# Hybrid fraction at which the $G_0W_0$ correction to the HOMO vanishes

## Conventions and result

Take a finite closed-shell system at zero temperature, in a finite basis, with $\hbar=1$. The spin orbitals $\phi_p$ are real, with occupations $n_p$; $i$ labels occupied and $a$ empty ones. The label $H$ is one spin component of the highest occupied orbital (HOMO), which is spatially nondegenerate and separated from the empty levels by a gap. The orbitals solve the hybrid equation

$$(h+v_{\rm Ha}+v_{xc})\phi_p=\varepsilon_p\phi_p,\qquad v_{xc}=\alpha\Sigma_x+(1-\alpha)v_x+v_c. \tag{1}$$

Here $h$ is the kinetic plus external term, $v_{\rm Ha}$ the Hartree potential, $\Sigma_x$ the Fock operator of the occupied orbitals, and $v_x$, $v_c$ are local exchange and correlation potentials. We write $\langle A\rangle=\langle\phi_H|A|\phi_H\rangle$.

With pair densities $\rho_{pq}(\mathbf r)=\sum_\sigma\phi_p(\mathbf r\sigma)\phi_q(\mathbf r\sigma)$ and transition energies $D_{pq}=\varepsilon_q-\varepsilon_p$, the independent-particle response at imaginary frequency is

$$\chi_0(i\omega)=-\sum_{pq}n_p(1-n_q)\frac{2D_{pq}}{D_{pq}^2+\omega^2}\,|\rho_{pq}\rangle\langle\rho_{pq}|. \tag{2}$$

The random-phase approximation (RPA) screens the Coulomb interaction $v$ to $W=(1-v\chi_0)^{-1}v$. Since $v$ and all $D_{ia}$ are positive, the RPA excitation energies $\Omega_s$ are real and positive, and $W$ has the spectral form

$$W_c(i\omega)\equiv W-v=-\sum_s\frac{2\Omega_s}{\Omega_s^2+\omega^2}\,|u_s\rangle\langle u_s|, \tag{3}$$

where $u_s$ is the Coulomb potential of the transition density of mode $s$. The couplings of the HOMO are $w_{qs}=\langle\rho_{Hq}|u_s\rangle$.

Let $\Sigma_c$ be the correlation part of the $G_0W_0$ self-energy, and define

$$\Delta_x=\langle\Sigma_x-v_x\rangle,\qquad \Delta_c=\langle\Sigma_c(\varepsilon_H)-v_c\rangle,\qquad \delta=(1-\alpha)\Delta_x+\Delta_c .$$

**Result.** For $\Delta_x\neq0$, the quasiparticle energy $E_H$ equals $\varepsilon_H$ at a fraction $\alpha^*$ satisfying

$$\boxed{\alpha^*=1+\frac{\Delta_c(\alpha^*)}{\Delta_x(\alpha^*)}} \tag{4}$$

The orbitals, levels and modes depend on $\alpha$ through (1), so (4) is a fixed-point equation.

## Route 1: the pole of the Green's function

**Self-energy.** The Green's function of (1) is $G_0(z)=\sum_q|\phi_q\rangle\langle\phi_q|/(z-\varepsilon_q)$. In its convolution with $W$, the bare part $v$ gives the same $\Sigma_x$ as in (1). For $\mathrm{Re}\,z$ inside the gap, the remainder is

$$\langle\Sigma_c(z)\rangle=-\sum_q\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{\langle\rho_{Hq}|W_c(i\omega)|\rho_{Hq}\rangle}{z+i\omega-\varepsilon_q}.$$

Insert (3). For occupied $q$ the denominator vanishes in the upper half of the $\omega$ plane, so we close the contour below and collect the pole at $\omega=-i\Omega_s$. For empty $q$ we close above and collect $\omega=+i\Omega_s$. Continued to real energies, the result is

$$\langle\Sigma_c(E)\rangle=\sum_{is}\frac{w_{is}^2}{E-\varepsilon_i+\Omega_s}+\sum_{as}\frac{w_{as}^2}{E-\varepsilon_a-\Omega_s}\equiv\sum_k\frac{r_k}{E-e_k}. \tag{5}$$

The last form lists the nonzero terms, with weights $r_k>0$ and poles $e_k$.

**Dyson equation.** The corrected Green's function obeys $G^{-1}=G_0^{-1}-(\Sigma_x+\Sigma_c-v_{xc})$. By (1),

$$\Sigma_x-v_{xc}=(1-\alpha)(\Sigma_x-v_x)-v_c .$$

We drop the matrix elements that connect $H$ to other orbitals (the diagonal approximation). Then $G_{HH}(E)=1/F(E)$, with

$$F(E)=E-\varepsilon_H-(1-\alpha)\Delta_x-\langle\Sigma_c(E)-v_c\rangle ,\qquad F(\varepsilon_H)=-\delta. \tag{6}$$

**Choice of root.** The poles of the first sum in (5) lie below $\varepsilon_H$ and those of the second lie above it. Hence $\varepsilon_H$ is inside a pole-free interval, which ends on each side at the nearest pole or at infinity. On this interval

$$F'(E)=1+\sum_k\frac{r_k}{(E-e_k)^2}\geq1,$$

and $F$ rises from $-\infty$ to $+\infty$. It therefore has a single zero there, which defines $E_H$.

**The correction.** Subtracting $F(\varepsilon_H)=-\delta$ from $F(E_H)=0$ and using (5) gives

$$E_H-\varepsilon_H=\bar Z\,\delta,\qquad \bar Z=\left[1+\sum_k\frac{r_k}{(E_H-e_k)(\varepsilon_H-e_k)}\right]^{-1}. \tag{7}$$

Both energies lie on the same side of each pole, so every term of the sum is positive and $0<\bar Z\leq1$. Thus $E_H=\varepsilon_H$ if and only if $\delta=0$. Dividing $(1-\alpha)\Delta_x+\Delta_c=0$ by $\Delta_x$ gives (4).

Linearising (6) about $\varepsilon_H$ replaces $\bar Z$ by the renormalisation factor $Z=1/F'(\varepsilon_H)$, which is also positive. The linearised correction $Z\delta$ and the full correction $\bar Z\delta$ therefore vanish at the same $\alpha^*$, whatever the value of $Z$.

## Route 2: the slope of the RPA total energy

This route uses neither a Dyson equation nor a quasiparticle pole.

**Energy and tuning condition.** Freeze the orbitals and levels of (1), and let $n_H=n$ fall below 1 while the other occupations stay fixed. The Hartree–Fock energy plus the RPA correlation energy is

$$\mathcal E(n)=\sum_pn_ph_{pp}+\frac12\sum_{pq}n_pn_q\big[\langle\rho_{pp}|v|\rho_{qq}\rangle-\langle\rho_{pq}|v|\rho_{pq}\rangle\big]+\mathcal E_c,$$

$$\mathcal E_c=\int_0^\infty\frac{d\omega}{2\pi}\,\mathrm{Tr}\big[\ln(1-v\chi_0)+v\chi_0\big]. \tag{8}$$

For $n<1$ the orbital $H$ is partly filled and partly empty, so (2) contains a transition $H\to H$ of weight $n(1-n)$. We assign it an energy $D_{HH}=\eta>0$, differentiate at $n=1$, and let $\eta\to0^+$ afterwards.

Define the ionisation energy by the slope, $I=-\mathcal E'(1)$. The tuning condition is the relation of the ionisation potential theorem, $\varepsilon_H=-I$, imposed on this energy.

**Hartree–Fock part.** The double sum is symmetric in $p$ and $q$, so differentiation cancels its factor $1/2$. The first two terms of $\mathcal E$ contribute

$$\langle h+v_{\rm Ha}+\Sigma_x\rangle=\varepsilon_H+\langle\Sigma_x-v_{xc}\rangle=\varepsilon_H+(1-\alpha)\Delta_x-\langle v_c\rangle, \tag{9}$$

where (1) was used in both steps.

**Correlation part.** The occupation $n$ enters (2) through three kinds of transition:

- $H\to a$ has weight $n$, with derivative $+1$.
- $i\to H$ with $i\neq H$ has weight $1-n$, with derivative $-1$.
- $H\to H$ has weight $n(1-n)$, with derivative $-1$ at $n=1$.

Set $x_q=\varepsilon_H-\varepsilon_q$ for $q\neq H$ and $x_H=\eta$. Since $D_{Ha}=-x_a$ and $D_{iH}=x_i$, the three kinds combine into

$$\frac{\partial\chi_0}{\partial n}=\sum_q\frac{2x_q}{x_q^2+\omega^2}\,|\rho_{Hq}\rangle\langle\rho_{Hq}|.$$

Orbitals of opposite spin have $\rho_{Hq}=0$ and drop out, so the remaining $x_q$ are nonzero. The derivative of the trace in (8) is

$$-\mathrm{Tr}\Big\{\big[(1-v\chi_0)^{-1}v-v\big]\frac{\partial\chi_0}{\partial n}\Big\}=-\mathrm{Tr}\Big[W_c\frac{\partial\chi_0}{\partial n}\Big].$$

Inserting (3) gives

$$\mathcal E_c'(1)=\sum_{qs}w_{qs}^2\int_0^\infty\frac{d\omega}{2\pi}\,\frac{2x_q}{x_q^2+\omega^2}\,\frac{2\Omega_s}{\Omega_s^2+\omega^2}=\sum_{qs}w_{qs}^2\,\frac{\mathrm{sgn}\,x_q}{|x_q|+\Omega_s}.$$

The last step uses $\int_0^\infty d\omega/[(x^2+\omega^2)(\Omega^2+\omega^2)]=\pi/[2|x|\Omega(|x|+\Omega)]$, which follows from partial fractions. Occupied orbitals have $x_q>0$ and empty ones $x_q<0$, so for $\eta\to0^+$

$$\mathcal E_c'(1)=\sum_{is}\frac{w_{is}^2}{\varepsilon_H-\varepsilon_i+\Omega_s}+\sum_{as}\frac{w_{as}^2}{\varepsilon_H-\varepsilon_a-\Omega_s}. \tag{10}$$

This is, term by term, the quantity $\langle\Sigma_c(\varepsilon_H)\rangle$ in $\Delta_c$.

**Tuning.** Adding (9) and (10) gives

$$-I=\varepsilon_H+(1-\alpha)\Delta_x+\Delta_c=\varepsilon_H+\delta. \tag{11}$$

The condition $\varepsilon_H=-I$ is therefore $\delta=0$, which is (4). No renormalisation factor has entered.

## What each route assumes

Both routes take the gapped reference (1), RPA screening built from its orbitals and levels, and $\Delta_x\neq0$. A solution in $0<\alpha<1$ exists if $\delta(\alpha)$ is continuous and has opposite signs at the two ends.

**Route 1** assumes the one-shot self-energy without vertex corrections and the diagonal approximation. The latter drops nothing when symmetry makes the elements between $H$ and the other orbitals vanish. The route also identifies the quasiparticle with the root in the pole-free interval around $\varepsilon_H$. It needs no total energy and no fractional occupation.

**Route 2** assumes the energy (8), frozen orbitals and levels, and the stated order of derivative and limit. The $H\to H$ transition supplies the term $\sum_sw_{Hs}^2/\Omega_s$ of (10), which would be missing without it. No diagonal approximation is needed, because the derivative produces the diagonal element directly. The quantity $I$ is a slope; equating it to $\mathcal E(0)-\mathcal E(1)$ would take a further premise, such as linearity of $\mathcal E(n)$.

Under both sets of premises, (7) and (11) give

$$E_H-\varepsilon_H=\bar Z\,(-I-\varepsilon_H).$$

Thus $E_H$ lies between $\varepsilon_H$ and $-I$, and all three coincide at $\alpha^*$. There the pole of $G_{HH}$ has residue $Z$, which is below 1 if any coupling is nonzero, whereas that of $G_0$ has residue 1. Tuning makes one pole position self-consistent while $G$ still differs from $G_0$.

## Worked model: a surface dimer

Consider a model of two dangling bonds on a semiconductor surface that share two electrons. All its parameters are assumed, and the results are the model's.

Two equivalent orthonormal sites have a hopping element $-t$ with $t$ = 0.5 eV, an on-site repulsion $U$ = 5 eV and an intersite repulsion $V$ = 3 eV. On both sites $v_x$ = −2 eV and $v_c$ = −0.3 eV. Symmetry makes $H$ the bonding and $L$ the antibonding orbital, and their opposite parity makes the self-energy diagonal.

In the site basis $\Sigma_x$ has diagonal elements $-U/2$ and off-diagonal elements $-V/2$. With the energy zero at $\langle h+v_{\rm Ha}\rangle=0$,

$$\Delta_x=-\tfrac12(U+V)-v_x,\qquad \varepsilon_H=v_x+v_c+\alpha\Delta_x,\qquad D_1\equiv\varepsilon_L-\varepsilon_H=2t+\alpha V.$$

Two transitions screen the interaction, and parity keeps them from mixing:

1. The odd transition $H\to L$ has energy $D_1$. Its Coulomb self-integral $K_1$ and its Coulomb integral $g_1$ with $\rho_{HL}$ both equal $(U-V)/2$.
2. The substrate is represented by one even transition, with assumed $\alpha$-independent energy $D_2$ = 6 eV, self-integral $K_2$ = 2 eV and integral $g_2$ = 2 eV with $\rho_{HH}$.

Summed over spin, each contributes an amplitude $-4D_s/(D_s^2+\omega^2)$ to $\chi_0$. The geometric RPA series then gives the element $-4D_sg_s^2/(D_s^2+4K_sD_s+\omega^2)$ of $W_c$. Comparison with (3) yields

$$\Omega_s^2=D_s^2+4K_sD_s,\qquad w_s^2=\frac{2g_s^2D_s}{\Omega_s},$$

and (5) becomes

$$\langle\Sigma_c(E)\rangle=\frac{w_2^2}{E-\varepsilon_H+\Omega_2}+\frac{w_1^2}{E-\varepsilon_L-\Omega_1},\qquad \Delta_c=\frac{w_2^2}{\Omega_2}-\frac{2K_1^2}{D_1+\Omega_1+4K_1}-v_c .$$

Here $\Delta_x$ = -2.0 eV is negative and $\Delta_c$ grows with $\alpha$ through $D_1$, so $\delta$ increases strictly and has at most one zero in $0\leq\alpha\leq1$. The table lists $\delta$ together with the root $E_H$ of (6).

| $\alpha$ | $\varepsilon_H$ (eV) | $\delta$ (eV) | $Z$ | $E_H$ (eV) | $-I$ (eV) |
|---|---|---|---|---|---|
| 0 | -2.300 | -1.405 | 0.871 | -3.539 | -3.705 |
| 1/4 | -2.800 | -0.853 | 0.903 | -3.570 | -3.653 |
| $\alpha^*$ | -3.603 | 0 | 0.921 | -3.603 | -3.603 |
| 1 | -4.300 | 0.725 | 0.928 | -3.625 | -3.575 |

Iterating (4) from $\alpha=0$ gives 0.7025, 0.6490 and 0.6515, and the fixed point is $\alpha^*$ = 0.6513. At this fraction $\varepsilon_H=E_H=-I$ = -3.603 eV, while the pole carries the weight $Z$ = 0.921.

The HOMO energy is plotted against $\alpha$ as the hybrid level $\varepsilon_H$, the quasiparticle root $E_H$ and the slope $-I$, with all other parameters of the dimer fixed at the values above. From $\alpha=0$ to $\alpha=1$ the level $\varepsilon_H$ falls by 2.0 eV, whereas $E_H$ falls by only 0.09 eV. The root $E_H$ stays between the other two curves, close to $-I$, and all three cross at $\alpha^*$ = 0.6513.

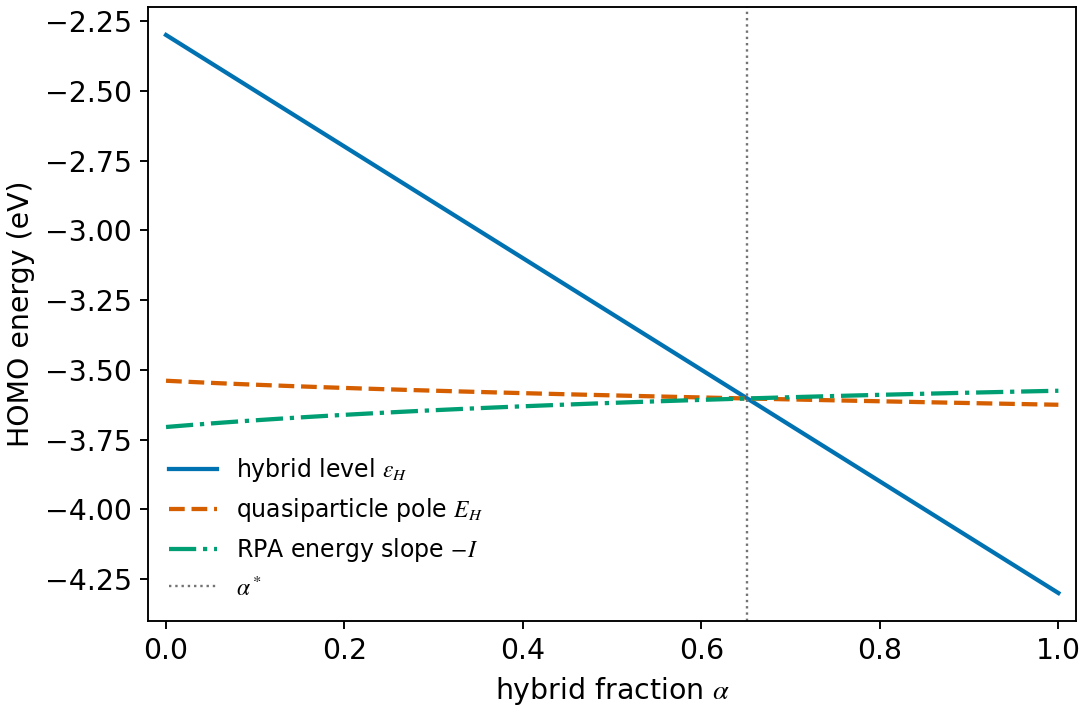

